# How NH/NH₂ responds to duty, power, wall loss and pulse period

A pulsed ammonia plasma supplies radicals for nitride deposition. Electrons split NH₃ into NH₂, and then NH₂ into NH. The recipe has duty $D=$ 0.4 and pulse period $T=$ 0.1 ms. Four changes are proposed, each made alone from this starting point:

- **A.** Halve the duty and keep the on-phase electron density.
- **B.** Halve the duty and keep the time-averaged power.
- **C.** Double the loss rate of NH₂ at the walls and by pumping.
- **D.** Lengthen the period and keep the duty.

In which direction, and by how much, does the ratio of NH to NH₂ move?

## Model and result

The reactor is treated as well mixed, with a constant NH₃ density. The electron density is $n_e$ during the on-phase, which lasts $DT$, and zero during the off-phase. Rate coefficients are constant during the on-phase.

Let $n_1$ be the NH₂ density and $n_2$ the NH density. In the on-phase, NH₃ yields NH₂ at a rate $G=k_1n_en_{\mathrm{NH_3}}$ per volume, and NH₂ becomes NH at the frequency $K=k_2n_e$. Walls and pumping remove NH₂ at the frequency $\nu_1$ and NH at the frequency $\nu_2$, in both phases. Other sources and losses are left out of the model. With $s=1$ in the on-phase and $s=0$ in the off-phase,

$$\frac{dn_1}{dt}=s\,(G-Kn_1)-\nu_1n_1,\qquad \frac{dn_2}{dt}=s\,Kn_1-\nu_2n_2 .$$

Once the discharge repeats from pulse to pulse, the integral of $dn_2/dt$ over a period vanishes. Bars denote averages over a full period, and $r$ is the ratio of averages:

$$r=\frac{\bar n_2}{\bar n_1}=\frac{K}{\nu_2}\,f,\qquad f=\frac{\int_{\rm on}n_1\,dt}{\int_{\rm period}n_1\,dt}.$$

The fraction $f$ tells how much of the NH₂ exposure coincides with electrons. In the repeating state, $n_1$ rises from a minimum $m$ to a maximum $M$ in the on-phase and decays back in the off-phase, so $M/m=e^{\nu_1(1-D)T}$. If $\nu_1(1-D)T\ll1$, NH₂ is nearly constant over the period and $f\to D$. This is the fast-pulsing result:

$$\boxed{\,r=\frac{D\,k_2n_e}{\nu_2}\,}$$

Averaging the NH₂ equation in the same limit gives

$$\bar n_1=\frac{DG}{\nu_1+DK}.$$

## Predictions by reasoning

**A. Half the duty, same $n_e$.** NH₂ meets electrons for half as much of the time, so $r$ halves. The mix shifts toward NH₂, the less fragmented radical. The NH₂ density also falls, because its production halves. It falls by less than half, because its loss to NH weakens too.

**B. Half the duty, same average power.** The on-phase power must double. Assume that $n_e$ is proportional to on-phase power and that the rate coefficients stay the same. Then $n_e$ doubles and the product $Dn_e$ is unchanged. The predicted change in $r$ is zero, and both radical densities also stay the same. A lower duty therefore favours NH₂ when $Dn_e$ falls with it.

**C. Double $\nu_1$.** Faster NH₂ loss might seem to raise NH/NH₂. But NH is made from NH₂, so its average density falls by the same factor. The frequency $\nu_1$ does not appear in the fast-pulsing ratio, and $r$ stays put.

**D. Longer period, same duty.** NH₂ now builds up during the on-phase and dies away during the off-phase. Its on-phase rise is concave in time, so its mean there lies above $(m+M)/2$. Its off-phase decay is convex, so its mean there lies below $(m+M)/2$. Hence $f>D$, and $r$ rises above the fast-pulsing value. Since $f<1$, the increase is by a factor smaller than $1/D$.

## Predictions by calculation

The model takes these assumed values: $n_e=$ 10¹¹ cm⁻³, $k_2=$ 2 × 10⁻⁹ cm³/s, $\nu_1=$ 200 s⁻¹ and $\nu_2=$ 500 s⁻¹. They give $K=$ 200 s⁻¹. All numerical results below belong to this model.

At the starting period, $M/m=$ 1.012, so the fast-pulsing formula applies. It gives $r=$ 0.160. The NH₂ share of the two radicals is $1/(1+r)=$ 0.862.

**A.** The new ratio is 0.0800, and the NH₂ share becomes 0.926. The NH₂ density changes by the factor

$$\frac{\bar n_1(D/2)}{\bar n_1(D)}=\frac{\nu_1+DK}{2\nu_1+DK},$$

which is 0.583. The NH density changes by half this factor, 0.292. The better selectivity costs radical density.

**B.** With $D\to D/2$ and $n_e\to2n_e$, the formula returns $r=$ 0.160, the starting value. Both $DG$ and $DK$ are unchanged, so $\bar n_1$ is unchanged as well.

**C.** The ratio remains 0.160. Replacing $\nu_1$ by $2\nu_1$ changes the NH₂ density by

$$\frac{\nu_1+DK}{2\nu_1+DK},$$

the same factor as in A, again 0.583. NH now falls by this full factor, whereas in A it falls by a further factor of two. Thus A and C give equal NH₂ densities but different mixtures.

**D.** A long period requires the full solution for $n_1$. Write $a=\nu_1+K$, $t_{\rm on}=DT$ and $t_{\rm off}=(1-D)T$. With time counted from the start of each phase,

$$n_1^{\rm on}=\frac Ga-\left(\frac Ga-m\right)e^{-at},\qquad n_1^{\rm off}=Me^{-\nu_1t}.$$

Joining the two phases at both ends gives

$$M=\frac Ga\,\frac{1-e^{-at_{\rm on}}}{1-e^{-at_{\rm on}-\nu_1t_{\rm off}}},\qquad m=Me^{-\nu_1t_{\rm off}}.$$

The integrals over the two phases are then

$$\int_{\rm on}n_1\,dt=\frac Ga\left(t_{\rm on}-\frac qa\right),\qquad \int_{\rm off}n_1\,dt=\frac Ga\,\frac q{\nu_1},$$

$$q=\frac{(1-e^{-at_{\rm on}})(1-e^{-\nu_1t_{\rm off}})}{1-e^{-at_{\rm on}-\nu_1t_{\rm off}}}.$$

Therefore

$$f=\frac{t_{\rm on}-q/a}{t_{\rm on}-q/a+q/\nu_1},\qquad r=\frac{K}{\nu_2}f .$$

| Period (ms) | On-phase fraction $f$ | NH/NH₂ ratio $r$ |
|---:|---:|---:|
| 0.1 | 0.400 | 0.160 |
| 5 | 0.416 | 0.166 |
| 20 | 0.570 | 0.228 |
| 100 | 0.882 | 0.353 |

As $T\to\infty$ at fixed duty, $q\to1$ while $t_{\rm on}$ grows without bound. Hence $f\to1$ and $r\to K/\nu_2=$ 0.400. The duty has dropped out of this limit: almost all the NH₂ exposure then occurs with electrons present.

The loss of control already shows at 100 ms. Halving the duty there, at fixed $n_e$, multiplies $r$ by 0.882, whereas fast pulsing gives one half.

Change D, a longer period at fixed duty, is plotted as $r$ against $T$ for duties of 0.4 and 0.2, with $K=$ 200 s⁻¹, $\nu_1=$ 200 s⁻¹ and $\nu_2=$ 500 s⁻¹ held fixed. At short periods the curves are flat and differ by a factor of two. As the period grows, both rise toward $K/\nu_2$ and draw together, so the duty loses its hold on the ratio.

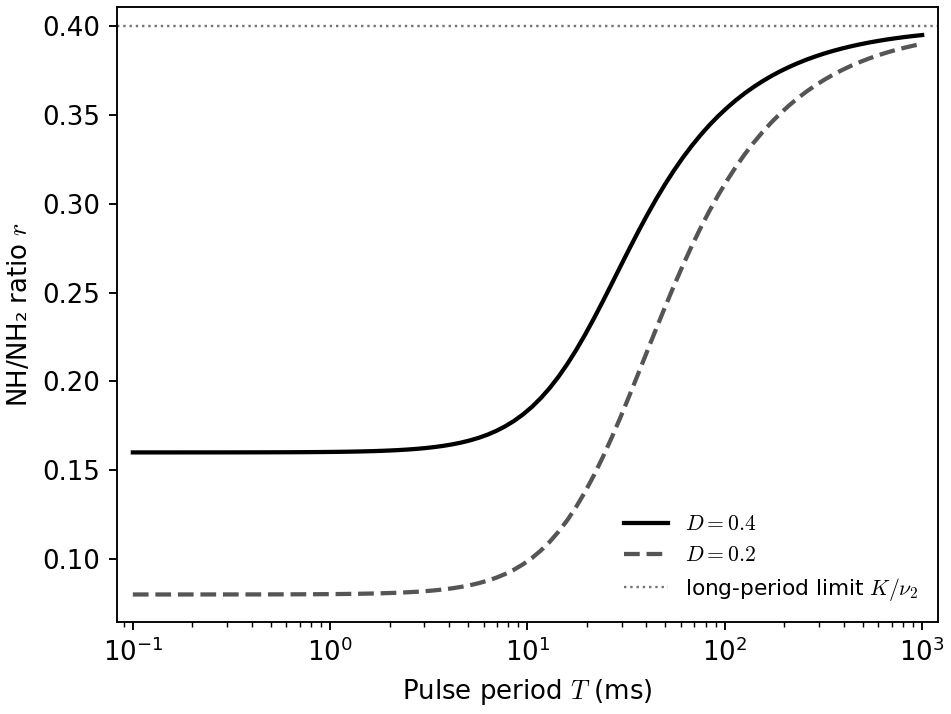

## Summary of the responses

| Change | Effect on NH/NH₂ | Cause |
|---|---|---|
| A. Half duty, fixed $n_e$ | Halves | $Dn_e$ halves |
| B. Half duty, fixed average power | None | $Dn_e$ is unchanged |
| C. Double NH₂ loss rate | None | NH and NH₂ fall together |
| D. Longer period, fixed duty | Rises, by a factor below $1/D$ | NH₂ is concentrated in the on-phase |

To shift the mixture toward NH₂ with the duty, hold the on-phase electron density fixed and keep the off-time short compared with $1/\nu_1$.